SALT GROWTH WITH REACTANT TRAPPING: WHICH FLUX ETCHES THE FILM?

Model
- Planar Si₃N₄ under NF₃ and NH₃ downstream exposure, covered by the salt (NH₄)₂SiF₆. No salt at t = 0; none sublimes; the film is not used up.
- Assumed diffusing reactant: HF, with NH₃ in excess everywhere:
  Si₃N₄ + 18 HF + 2 NH₃ → 3 (NH₄)₂SiF₆
- x = nitride thickness consumed; s = αx = salt thickness.
- W = volume per Si₃N₄ unit; ν = HF used per unit.
- z runs from the outer salt surface (z = 0) to the film (z = s). Flux J = −D dc/dz.
- Mobile HF: c(0) = C, held fixed; c(s) = 0, instant reaction.
- Traps capture HF at rate kₜc per volume. Assumed: captured HF leaves as an inert product, which frees the trap and does not alter the salt volume.
- Quasi-steady profile: D c″ = kₜc. Loss length ℓ = √(D/kₜ).

Solution:
  c = C sinh((s − z)/ℓ) / sinh(s/ℓ)

Shorthand: u = αx/ℓ, τ = αWCDt/(νℓ²).

WRONG ATTEMPT (the answer below is false)
(1) Flux entering the salt: J(0) = (DC/ℓ) coth u
(2) Film consumption: dx/dt = W J(0)/ν
(3) In scaled form: tanh u du = dτ
(4) Integrate from u = 0: ln cosh u = τ
(5) Wrong result: x = (ℓ/α) arccosh(exp τ)

Symptom
- As u → ∞, coth u → 1. The rate in (2) then tends to the constant WCD/(νℓ): the film etches steadily through ever thicker salt.
- The same profile gives a flux at the film of J(s) = (DC/ℓ)/sinh u, which tends to zero. The two statements clash.
- As kₜ → 0 at fixed s, both fluxes tend to DC/s, so a check without trapping misses the slip.

Faulty line: (2)
It credits the film with HF that the traps have captured. The balance is
  J(0) = J(s) + kₜ ∫₀ˢ c dz,
with trapped part (DC/ℓ) tanh(u/2). Only J(s) consumes nitride.

Mended derivation
(2′) dx/dt = W J(s)/ν = WCD/(νℓ sinh u)
(3′) sinh u du = dτ
(4′) cosh u − 1 = τ
(5′) x = (ℓ/α) arccosh(1 + αWCDt/(νℓ²))

Limits
- τ → 0: u² → 2τ, so x² → 2WCDt/(αν). Parabolic, free of kₜ.
- τ → ∞: u → ln(2τ). Logarithmic; each doubling of time adds an amount that tends to ℓ ln 2/α.

Size of the error
Assumed model parameters:
  D = 2 × 10⁻¹⁰ cm²/s
  kₜ = 50 s⁻¹
  C = 10²⁰ cm⁻³
  W = 0.07 nm³
  α = 6
With ν = 18 and exposure t = 60 s:
  ℓ = 20 nm, τ = 7

  Wrong (5): x = 25.6 nm
  Mended (5′): x = 9.23 nm

The slip overstates the nitride loss by 16.4 nm, a factor of 2.78. At the wrong answer's own salt thickness, the fraction of entering HF that reaches the film is J(s)/J(0) = 1/cosh u = exp(−τ) = 9.12 × 10⁻⁴; line (2) sets it to 1.

In the logarithmic limit, the mended law adds 2.31 nm per doubling of time. The wrong law instead tends to a steady 0.389 nm/s.

The wrong law climbs above the curve without trapping, as if capturing HF sped up the etch, while the mended law falls below it. Plotted is the nitride thickness consumed against exposure time, both on logarithmic axes, with D, C, W, α and ν fixed at the values above; kₜ = 50 s⁻¹ in both laws and zero in the curve without trapping. At short times all three merge into the same parabolic growth, so only longer exposures expose the slip.

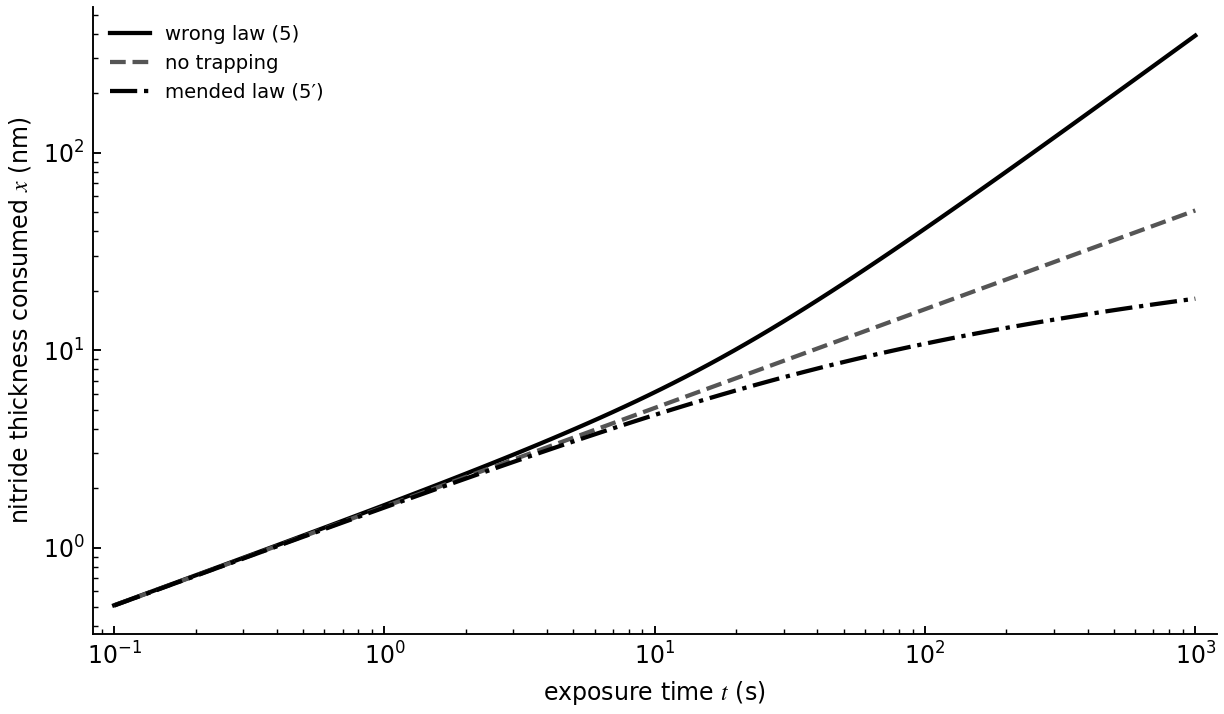

